# Why a planar barrier halves the sputtered yield

Two metal targets deliver the same stream of moving atoms to their surfaces from below. Both charge the same energy $U$ for escape, but one takes it from the motion along the surface normal and the other from the total energy. This guide derives the two yields and the two energy spectra. Pause at each **Predict** and commit to an answer before reading on.

## Premises and conventions

**Internal flux.** An atom reaches the surface from inside with kinetic energy $E_i$, at a polar angle $\theta_i$ from the outward normal, with $0\le\theta_i<\pi/2$. The flux is isotropic: through an area perpendicular to the motion, it is the same per solid angle for every direction. A fixed piece of surface presents a projected area proportional to $\cos\theta_i$, so the number of arrivals per incident ion is

$$
dN=\frac{A}{\pi}\,\frac{\cos\theta_i}{E_i^2}\,dE_i\,d\Omega_i ,\qquad d\Omega_i=\sin\theta_i\,d\theta_i\,d\phi .
$$

The constant $A$ has the dimension of energy and is the same for both targets. The spectrum first extends to unlimited $E_i$; a finite upper limit follows in step 5.

**Planar barrier.** The force acts along the normal. It removes $U$ from the normal energy $E_i\cos^2\theta_i$ and leaves the momentum parallel to the surface unchanged.

**Spherical (isotropic) barrier.** It removes $U$ from the total energy $E_i$ and leaves the direction unchanged.

**Escape.** The motion is classical. An atom passes if the energy from which $U$ is taken exceeds $U$. A stopped atom is not counted again. The yield $Y$ is the number of escaping atoms per incident ion.

## Step 1: What fraction passes at one internal energy?

**Predict:** Take atoms with one fixed energy $E_i>U$. The spherical barrier passes all of them. What fraction does the planar barrier pass?

The planar condition is $E_i\cos^2\theta_i>U$. It admits angles from zero up to $\theta_c$, where

$$
\cos^2\theta_c=\frac{U}{E_i}.
$$

Over the full hemisphere, $\int\cos\theta_i\,d\Omega_i=\pi$. The azimuth contributes $2\pi$, so the fraction that passes is

$$
T_{\rm pl}(E_i)=\frac{1}{\pi}\,2\pi\int_0^{\theta_c}\cos\theta_i\sin\theta_i\,d\theta_i
=\sin^2\theta_c=1-\frac{U}{E_i}.
$$

For the spherical barrier, $T_{\rm sph}(E_i)=1$. For $E_i\le U$ both fractions are zero.

## Step 2: Add up the energies

Integrating $dN$ over the hemisphere leaves $A\,dE_i/E_i^2$ arrivals in each energy interval. The spherical barrier therefore gives

$$
Y_{\rm sph}=A\int_U^\infty\frac{dE_i}{E_i^2}=\frac{A}{U}.
$$

**Predict:** The planar fraction rises from 0 at $E_i=U$ towards 1 at high energy. What is its average over this spectrum?

Multiply the arrivals by $T_{\rm pl}$ and integrate term by term:

$$
Y_{\rm pl}=A\int_U^\infty\left(\frac{1}{E_i^2}-\frac{U}{E_i^3}\right)dE_i
=\frac{A}{U}-\frac{A}{2U}=\frac{A}{2U}.
$$

Hence

$$
\boxed{\frac{Y_{\rm pl}}{Y_{\rm sph}}=\frac12 } .
$$

A change of variable shows where the half comes from. Let $s=U/E_i$, which runs from 1 down to 0 as $E_i$ runs from $U$ to infinity. Then $dE_i/E_i^2=-ds/U$, so the arrivals above the barrier are spread uniformly over $0<s<1$. The planar barrier passes the fraction $1-s$, and the mean of $1-s$ on that interval is $1/2$. The value of $U$ has dropped out.

## Step 3: Find the spectra outside

Let $E$ and $\theta$ be the energy and polar angle after escape. Both barriers remove $U$ in total, so $E_i=E+U$ and, at fixed angle, $dE_i=dE$.

**Spherical barrier.** Since $\theta=\theta_i$, substitution in $dN$ gives

$$
\frac{d^2Y_{\rm sph}}{dE\,d\Omega}=\frac{A}{\pi}\,\frac{\cos\theta}{(E+U)^2}.
$$

**Predict:** The planar barrier also bends the paths. Will this change the power of $E+U$, the angular law, or both?

Conservation of parallel momentum gives

$$
(E+U)\sin^2\theta_i=E\sin^2\theta .
$$

Differentiate at fixed $E$ and divide by 2:

$$
(E+U)\sin\theta_i\cos\theta_i\,d\theta_i=E\sin\theta\cos\theta\,d\theta .
$$

The azimuth is unchanged, so multiplication by $d\phi$ yields

$$
\cos\theta_i\,d\Omega_i=\frac{E}{E+U}\cos\theta\,d\Omega .
$$

Because $E_i$ depends on $E$ alone, the full change of variables needs no further factor. Thus

$$
\frac{d^2Y_{\rm pl}}{dE\,d\Omega}=\frac{A}{\pi}\,\frac{E\cos\theta}{(E+U)^3}.
$$

The angular law is the same cosine for both barriers. The energy law differs by the factor $E/(E+U)$. Integration over the outer hemisphere multiplies each cosine by $\pi$ and leaves

$$
\frac{dY_{\rm sph}}{dE}=\frac{A}{(E+U)^2},\qquad
\frac{dY_{\rm pl}}{dE}=\frac{A\,E}{(E+U)^3}.
$$

## Step 4: Look at zero energy

**Predict:** Which of these spectra starts from zero?

Let $E$ tend to zero:

$$
\frac{dY_{\rm sph}}{dE}\to\frac{A}{U^2},\qquad
\frac{dY_{\rm pl}}{dE}\to 0 .
$$

Of the two, the planar spectrum alone vanishes. The reason lies in step 1: an atom that emerges with little energy had $E_i$ just above $U$, and at such energies the planar barrier admits a cone of directions that closes as $E_i\to U$.

The planar spectrum must then rise before it falls. Its derivative is

$$
\frac{d}{dE}\frac{E}{(E+U)^3}=\frac{U-2E}{(E+U)^4},
$$

which changes from positive to negative at $E=U/2$. That is the peak. The spherical spectrum decreases from $E=0$ onwards.

## Step 5: Count atoms up to a chosen energy

Let $Y(\varepsilon)$ be the yield of atoms that leave with energies from 0 to $\varepsilon$. For the spherical barrier,

$$
Y_{\rm sph}(\varepsilon)=A\left(\frac1U-\frac1{\varepsilon+U}\right)=\frac{A\,\varepsilon}{U(\varepsilon+U)} .
$$

For the planar barrier, write $E=(E+U)-U$ in the numerator:

$$
\begin{aligned}
Y_{\rm pl}(\varepsilon)&=A\int_0^\varepsilon\left[\frac1{(E+U)^2}-\frac{U}{(E+U)^3}\right]dE\\
&=A\left[\frac1{2U}-\frac1{\varepsilon+U}+\frac{U}{2(\varepsilon+U)^2}\right]
=\frac{A\,\varepsilon^2}{2U(\varepsilon+U)^2}.
\end{aligned}
$$

The last equality follows over the common denominator, where the numerator is $(\varepsilon+U)^2-2U(\varepsilon+U)+U^2=\varepsilon^2$. Division gives

$$
\frac{Y_{\rm pl}(\varepsilon)}{Y_{\rm sph}(\varepsilon)}=\frac{\varepsilon}{2(\varepsilon+U)} .
$$

**Predict:** What happens to the factor of one half if the internal spectrum stops at a finite energy $E_m>U$?

The fastest escaping atoms then have $\varepsilon=E_m-U$, and the ratio of the total yields becomes

$$
\frac{Y_{\rm pl}}{Y_{\rm sph}}=\frac12\left(1-\frac{U}{E_m}\right).
$$

It tends to $1/2$ as $E_m/U\to\infty$, in agreement with step 2.

## Numerical illustration: polished against atomically rough tungsten

Consider two model targets, one for polished tungsten and one for atomically rough tungsten. The model assigns the planar barrier to the polished face and the spherical barrier to the rough face. Both faces have an assumed barrier energy $U=$ 8 eV and an assumed flux constant $A=$ 20 eV. The results belong to this model and are not measured properties of tungsten.

**Predict:** Will the polished face also emit half as many *slow* atoms, those below 2 eV?

With an unlimited internal spectrum, the formulas give:

| Quantity | Polished, planar | Rough, spherical |
|---|---:|---:|
| Total yield (atoms per ion) | 1.25 | 2.50 |
| Yield below 2 eV (atoms per ion) | 0.0500 | 0.500 |
| Slow share of the total yield (%) | 4 | 20 |
| Spectrum at zero energy (atoms per ion per eV) | 0 | 0.312 |
| Energy of the spectral maximum (eV) | 4 | 0 |

The total yields have the ratio 0.500, while the slow yields have the ratio 0.100. The planar barrier suppresses slow atoms more strongly than the total, as the factor $E/(E+U)$ requires.

The planar spectrum starts from zero and peaks at 4 eV, whereas the spherical spectrum is highest at zero energy and falls from there, so the gap between them is widest among the slow atoms. The curves show $dY/dE$ against the energy $E$ outside for an unlimited internal spectrum, with $U=$ 8 eV and $A=$ 20 eV held fixed. The vertical line marks the limit of 2 eV for slow atoms.

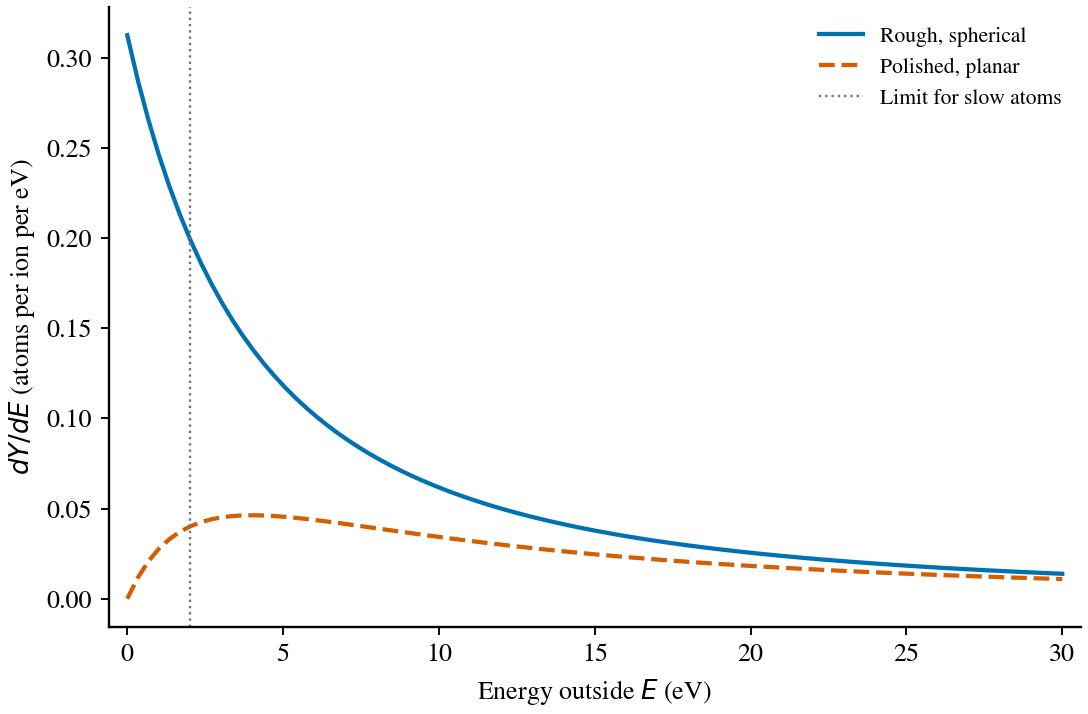

If the internal spectrum instead ends at an assumed $E_m=$ 400 eV, the ratio of the total yields is 0.490.